# Setting the middle bond of a Toda chain by its conserved eigenvalues

A conserved spectrum lets you choose a starting condition by its outcome, without integrating the motion. Take four equal classical atoms of mass $m$ on an open line, with neighbours repelling through the energy $(k/b^2)e^{-br}$, where $r$ is the bond extension. In units of $m$, $k$ and $b$, let $L$ be the symmetric tridiagonal matrix with the momenta $p_n$ on its diagonal and $e^{-r_n/2}$ beside it. The motion only rotates $L$, and the off-diagonal entries vanish as the atoms separate, so the initial eigenvalues are the final momenta.

Suppose the final momenta must avoid the grey bands, and only the middle extension $r_2$ can be adjusted. The initial momenta $(1.2, 0.3, -0.4, -1.1)$ and outer extensions $r_1=0.5$, $r_3=0.7$ stay fixed.

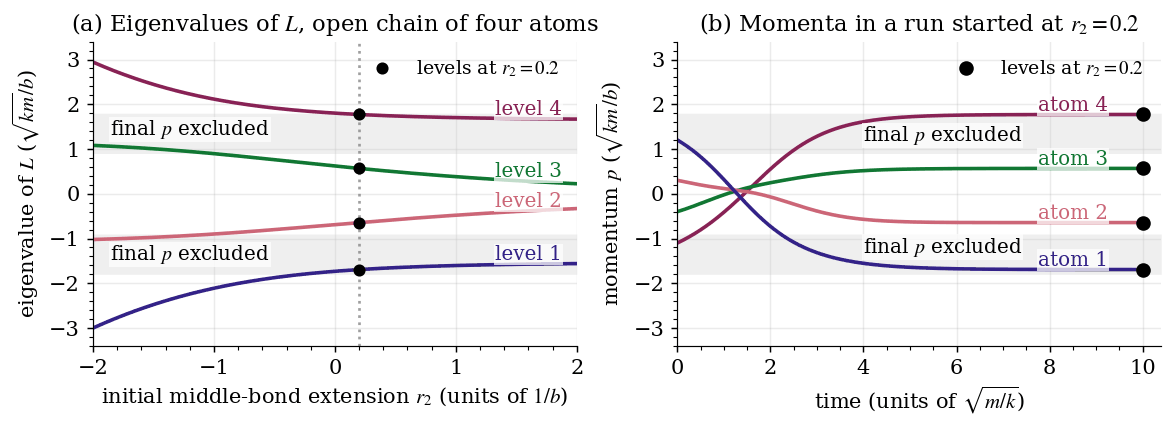

The setting $r_2=0.2$ fails: in (b), two of the four plateaus end inside the bands. Panel (a) shows the remedy. Moving left from the dotted line, the dark red curve leaves its band first; the dark blue one leaves later and so sets the upper limit on $r_2$. The lower limit comes from the inner pair: green and salmon enter the bands almost together, near $r_2=-1$.

The window is closed on both sides because compressing the middle bond drives all four levels away from zero. Too little leaves the fast atoms too slow; too much makes the slow atoms too fast.

**Choose $r_2\approx-0.6$.** This leaves room for a setting error of about $\pm0.3$. Compared with $r_2=0.2$, it costs an extra stored energy of $e^{0.6}-e^{-0.2}\approx1.0$, in units of $k/b^2$.

If the fixed starting values change, one new diagonalisation per trial setting redraws the window. That shortcut belongs to the exponential repulsion; for another force law, the final momenta generally have to be found by integrating the collision.